## A wrong swing from the inversion capacitance

The attempt below is **wrong**: it evaluates the subthreshold swing with the inversion capacitance.

### Model

A polar layer of constant capacitance $-|C_F|$, an Al₂O₃ interlayer $C_{ox}$ and an n-type Ge body lie in series, laterally uniform and free of traps. Charges and capacitances are per area. The gate drive $V=V_{FB}-V_G$ and band bending $\psi$ count positive towards hole inversion. With a depletion layer and a Boltzmann sheet of holes,

$$Q=\sqrt{2q\varepsilon_sN_D\psi}+Q_i,\qquad Q_i=qp_{on}e^{q(\psi-\psi_{on})/kT},$$

$$V=\psi+\frac{Q}{C_{ox}}-\frac{Q}{|C_F|}.\tag{1}$$

The drain current is taken proportional to $Q_i$, so one decade changes $\psi$ by $S_0=\ln10\,(kT/q)$, or 59.5 mV at 300 K.

Assume $N_D$ = 10¹⁷ cm⁻³, $|C_F|$ = 2.4 µF/cm², an interlayer thickness of 3 nm, and an on-state with $p_{on}$ = 10¹² cm⁻² at $\psi_{on}$ = 0.55 V. The compiled relative permittivities are 16.2 for Ge (Ioffe Institute) and 11.614 for the interlayer, modelled as c-axis corundum (Stokey 2021); hence $C_{ox}$ = 3.43 µF/cm². We seek the swing 4 decades below the on-current.

### The wrong attempt

Differentiating (1), with $C_s=dQ/d\psi$, gives

$$S=S_0\frac{dV}{d\psi}=S_0\left(1+\frac{C_s}{C_{ox}}-\frac{C_s}{|C_F|}\right).\tag{2}$$

"Holes carry the current, so insert the capacitance of the inverted channel":

$$C_s=C_{on}\equiv\left.\frac{dQ}{d\psi}\right|_{\psi_{on}}.\qquad\textbf{(wrong)}\tag{3}$$

With $C_{on}$ = 6.34 µF/cm², the wrong swing is 12.4 mV/decade.

### The symptom

The holes contribute $q^2p_{on}/kT$ to $C_{on}$. Multiplied by $S_0$, this removes $\ln10\;p_{on}$ = 2.30 × 10¹² holes per cm² for each decade of current. That exceeds the entire on-state population, while the channel at the chosen bias holds just 1.00 × 10⁸ cm⁻².

### The faulty line

Line (3) is at fault. Equation (2) is a local derivative and needs $C_s$ at the bias where the swing is sought.

### The mended derivation

Differentiating $Q$ gives

$$C_s(\psi)=\sqrt{\frac{q\varepsilon_sN_D}{2\psi}}+\frac{qQ_i}{kT}.$$

The hole term falls tenfold per decade. At the chosen bias, $\psi$ = 0.312 V, it supplies 0.32% of the total $C_{sub}$ = 0.193 µF/cm²; depletion supplies the rest.

At fixed $V$, local stability requires the free energy to have positive curvature in $Q$:

$$\frac{dV}{dQ}=\frac1{C_s}+\frac1{C_{ox}}-\frac1{|C_F|}>0.$$

By (2), $S<S_0$ requires $|C_F|<C_{ox}$. Together,

$$\frac{C_{ox}C_s}{C_{ox}+C_s}<|C_F|<C_{ox}.\tag{4}$$

A sweep from the chosen bias to the on-state is hysteresis-free if stability holds throughout. The lower edge of (4) rises with $C_s$, and the convex function $C_s(\psi)$ is largest at an end of the sweep, here $C_{on}$. Thus $C_{on}$ sets the window, 2.23 to 3.43 µF/cm², which contains the assumed $|C_F|$, while $C_{sub}$ sets the swing.

### Size of the error

The model's correct swing is **58.1 mV/decade**, 4.7 times the wrong value. The attempt overstates the gain $S_0-S$ by the factor $C_{on}/C_{sub}$ = 33.

No other $|C_F|$ in the window rescues it. Stability in the on-state demands $1/C_{ox}-1/|C_F|>-1/C_{on}$, so (2) gives

$$S>S_0\left(1-\frac{C_{sub}}{C_{on}}\right),$$

a floor of 57.7 mV/decade at the chosen bias.

The swing $S$ from (2) is plotted against the number of decades below the on-current for $|C_F|$ = 2.4 µF/cm² and $C_{ox}$ = 3.43 µF/cm² at 300 K, together with the floor reached when $|C_F|$ sits at the lower edge of the window. The attempt's 12.4 mV/decade holds only at the on-state itself. Within about three decades the holes cease to dominate $C_s$, and both curves level off just below $S_0$.

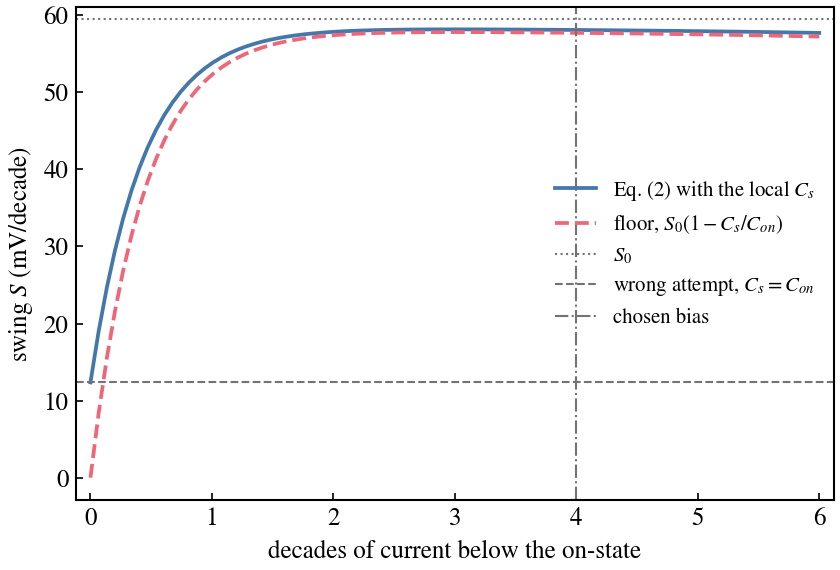

